Dear colleague,

For a porous film of weak dielectric contrast, the porosity and the skeleton permittivity fix the effective permittivity through second order, provided the pore structure is statistically isotropic. Below I derive this result, bound its remainder, and show that the arrangement of the pores enters at third order.

\paragraph{Premises and conventions.} The film has two phases: empty pores with relative permittivity 1 and volume fraction $p$, where $0<p<1$, and a skeleton with relative permittivity $k_m>1$. Both values are real and refer to one optical frequency. The wavelength is taken to be so long compared with the structure that the quasi-static equations hold:
\begin{equation}
\nabla\times\mathbf E=0,\qquad \nabla\cdot(k\mathbf E)=0,\qquad \mathbf D=\varepsilon_0 k\mathbf E .
\label{eq:maxwell}
\end{equation}
I represent the film by a periodic cubic cell of side $L$ with porosity $p$, and let $L$ grow relative to the pore size within this quasi-static description. Angle brackets denote the average over the cell, and $\langle\mathbf E\rangle=\mathbf E_0$ is a prescribed real vector. The effective permittivity is defined by
\begin{equation}
k_{\rm eff}\,E_0^2=\mathbf E_0\cdot\langle k\mathbf E\rangle ,
\label{eq:def}
\end{equation}
in the limit of large $L$, which is assumed to exist. Write
\begin{equation}
\eta=k_m-1,\qquad k_{\rm av}=\langle k\rangle=p+(1-p)k_m,\qquad k=k_{\rm av}(1+w),
\label{eq:w}
\end{equation}
so that $\langle w\rangle=0$.

Statistical isotropy is used in this form: if $w_{\mathbf q}$ are the Fourier coefficients of $w$, the sum of $|w_{\mathbf q}|^2$ over wavevectors pointing into a solid angle $d\Omega$ tends to $\langle w^2\rangle\,d\Omega/4\pi$ as $L$ grows.

\paragraph{Step 1: one equation for the field fluctuation.} Let $\mathbf E=\mathbf E_0+\mathbf e$, with $\langle\mathbf e\rangle=0$. Define an operator $P$ that keeps the longitudinal part of each Fourier coefficient and removes the mean:
\begin{equation}
(P\mathbf a)_{\mathbf q}=\frac{\mathbf q\,(\mathbf q\cdot\mathbf a_{\mathbf q})}{q^2}\quad(\mathbf q\neq0),\qquad (P\mathbf a)_{0}=0 .
\end{equation}
This is an orthogonal projection. With $\|\mathbf a\|^2=\langle|\mathbf a|^2\rangle$ it therefore obeys $\langle\mathbf a\cdot P\mathbf b\rangle=\langle P\mathbf a\cdot\mathbf b\rangle$ and $\|P\mathbf a\|\le\|\mathbf a\|$.

Since $\mathbf e$ is curl-free with zero mean, $P\mathbf e=\mathbf e$. Since $k\mathbf E$ is divergence-free, $P(k\mathbf E)=0$. Inserting $k=k_{\rm av}(1+w)$ and $P\mathbf E_0=0$ into the latter gives
\begin{equation}
\mathbf e=\mathbf e_1-P(w\mathbf e),\qquad \mathbf e_1=-P(w\mathbf E_0).
\label{eq:e}
\end{equation}

\paragraph{Step 2: separate the second-order term.} Because $w$ and $\mathbf e$ have zero mean, definition (\ref{eq:def}) becomes
\begin{equation}
\frac{k_{\rm eff}}{k_{\rm av}}=1+\frac{\langle w\,\mathbf E_0\cdot\mathbf e\rangle}{E_0^2}.
\end{equation}
Now substitute (\ref{eq:e}). The first part gives
\begin{equation}
\langle w\mathbf E_0\cdot\mathbf e_1\rangle=-\langle w\mathbf E_0\cdot P(w\mathbf E_0)\rangle=-\|\mathbf e_1\|^2,
\end{equation}
since $P^2=P$. In the second part, the symmetry of $P$ moves it onto $w\mathbf E_0$:
\begin{equation}
-\langle w\mathbf E_0\cdot P(w\mathbf e)\rangle=-\langle P(w\mathbf E_0)\cdot w\mathbf e\rangle=\langle w\,\mathbf e_1\cdot\mathbf e\rangle .
\end{equation}
Hence, with no expansion made so far,
\begin{equation}
k_{\rm eff}=k_{\rm av}\left[1-\frac{\|\mathbf e_1\|^2}{E_0^2}+\frac{\langle w\,\mathbf e_1\cdot\mathbf e\rangle}{E_0^2}\right].
\label{eq:split}
\end{equation}

\paragraph{Step 3: use isotropy.} Parseval's theorem and the isotropy premise give
\begin{equation}
\frac{\|\mathbf e_1\|^2}{E_0^2}=\sum_{\mathbf q\ne0}|w_{\mathbf q}|^2\cos^2\vartheta_{\mathbf q}
\;\longrightarrow\;\langle w^2\rangle\int\cos^2\vartheta\,\frac{d\Omega}{4\pi}=\frac{\langle w^2\rangle}{3},
\label{eq:third}
\end{equation}
where $\vartheta_{\mathbf q}$ is the angle between $\mathbf q$ and $\mathbf E_0$. The distribution of spectral weight over pore length scales has dropped out.

From (\ref{eq:w}), $w=-(1-p)\eta/k_{\rm av}$ in the pores and $w=p\eta/k_{\rm av}$ in the skeleton. Therefore
\begin{equation}
\langle w^2\rangle=\frac{\eta^2}{k_{\rm av}^2}\left[p(1-p)^2+(1-p)p^2\right]=\frac{p(1-p)\eta^2}{k_{\rm av}^2}.
\label{eq:var}
\end{equation}

\paragraph{Step 4: bound the remainder.} Let $\tau$ be the largest value of $|w|$,
\begin{equation}
\tau=\frac{\eta\,\max(p,1-p)}{k_{\rm av}},
\end{equation}
and let the contrast be small enough that $\tau<1$. Equation (\ref{eq:e}) then has a unique solution, because $\mathbf e\mapsto P(w\mathbf e)$ is a contraction. It also gives $\|\mathbf e\|\le\|\mathbf e_1\|+\tau\|\mathbf e\|$, or
\begin{equation}
\|\mathbf e\|\le\frac{\|\mathbf e_1\|}{1-\tau}.
\end{equation}
By the Cauchy--Schwarz inequality, the last term of (\ref{eq:split}) obeys
\begin{equation}
|\langle w\,\mathbf e_1\cdot\mathbf e\rangle|\le\tau\|\mathbf e_1\|\,\|\mathbf e\|\le\frac{\tau}{1-\tau}\|\mathbf e_1\|^2 .
\end{equation}
Combining this with (\ref{eq:split}), (\ref{eq:third}) and (\ref{eq:var}) yields
\begin{equation}
k_{\rm eff}=k_{\rm av}-S+R,\qquad S=\frac{p(1-p)(k_m-1)^2}{3k_{\rm av}},\qquad |R|\le\frac{\tau}{1-\tau}\,S .
\label{eq:result}
\end{equation}
At fixed $p$, $S$ is of order $\eta^2$ and $\tau$ of order $\eta$, so $R=O(\eta^3)$. This is the stated result: two isotropic films with the same $p$ and $k_m$ agree through second order, whatever the shape and connectivity of their pores.

\paragraph{Step 5: structure does enter at third order.} Two solvable films prove this. Take a sphere of radius $b$ with a core of permittivity $k_c$ and volume fraction $f$, and a coat of permittivity $k_s$. Place it in a medium $k_*$ carrying the uniform field $E_0$. Try the potentials $-AE_0r\cos\vartheta$ in the core, $-E_0(Br+Cb^3/r^2)\cos\vartheta$ in the coat and $-E_0r\cos\vartheta$ outside. Continuity of the potential and of the normal component of $\mathbf D$ requires
\begin{equation}
A=B+\frac Cf,\quad k_cA=k_s\left(B-\frac{2C}{f}\right),\quad B+C=1,\quad k_*=k_s(B-2C).
\end{equation}
The first two conditions give $C=-f\beta B$ with $\beta=(k_c-k_s)/(k_c+2k_s)$, and the other two then give
\begin{equation}
k_*=k_s\,\frac{1+2f\beta}{1-f\beta}.
\label{eq:coated}
\end{equation}
With this $k_*$ the sphere leaves the outside field undisturbed. Its surface potential and surface flux are those of the uniform medium, so the averages of $\mathbf E$ and $\mathbf D$ over its volume are $\mathbf E_0$ and $\varepsilon_0k_*\mathbf E_0$. Filling space with scaled copies of all sizes, packed isotropically, therefore produces a film with $k_{\rm eff}=k_*$.

Film A has pore cores in skeleton coats ($k_c=1$, $k_s=k_m$, $f=p$). Film B has skeleton cores in empty coats ($k_c=k_m$, $k_s=1$, $f=1-p$). Equation (\ref{eq:coated}) rearranges to
\begin{equation}
k_A=k_{\rm av}-\frac{p(1-p)\eta^2}{3k_{\rm av}-(1-4p)\eta},\qquad
k_B=k_{\rm av}-\frac{p(1-p)\eta^2}{3k_{\rm av}-(3-4p)\eta}.
\label{eq:AB}
\end{equation}
Both reproduce $S$ at second order, while
\begin{equation}
k_A-k_B=\frac{2}{9}\,p(1-p)\eta^3+O(\eta^4).
\end{equation}
Exchanging the enclosed and the enclosing phase thus changes the third-order term.

\paragraph{Illustration: a porous SiCOH model.} Take porosity $p=0.25$ and an assumed skeleton permittivity $k_m=2.0$ at the optical frequency. The numbers below belong to this model. The average and the second-order correction are
\begin{equation}
k_{\rm av}=1.750,\qquad S=0.0357,
\end{equation}
so that
\begin{equation}
k_{\rm eff}\approx k_{\rm av}-S=1.714.
\end{equation}
Here $\tau=0.429$, and (\ref{eq:result}) gives $|R|\le 0.0268$. Every isotropic film that meets the premises with these two inputs therefore has
\begin{equation}
1.688\le k_{\rm eff}\le 1.741.
\end{equation}
The two solvable films lie inside this interval: $k_A=1.714$ and $k_B=1.692$. Film A coincides with the second-order value because $1-4p$ vanishes at this porosity; film B shows the effect of a different arrangement of the same two phases.

Films A and B are compared in the figure with the second-order result and the bounds from (\ref{eq:result}), all drawn as $k_{\rm eff}-k_{\rm av}$ against $k_m$ at fixed porosity $p=0.25$. The curves merge as $k_m$ approaches 1. With growing contrast film B falls increasingly below the second-order curve, on which film A lies at this porosity, but it stays within the bounds.

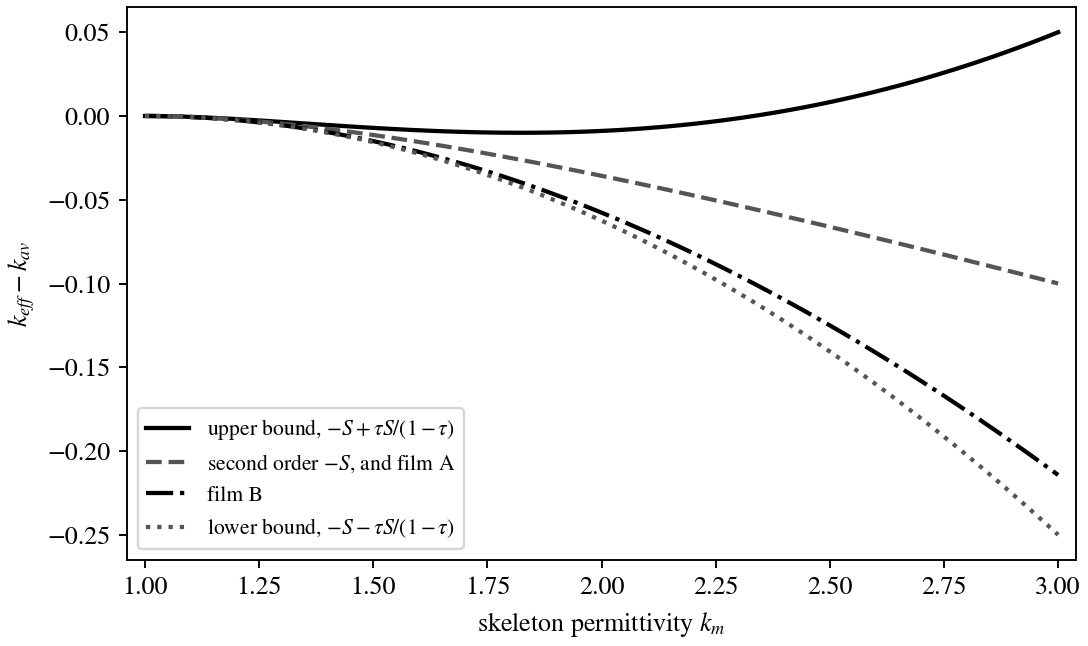

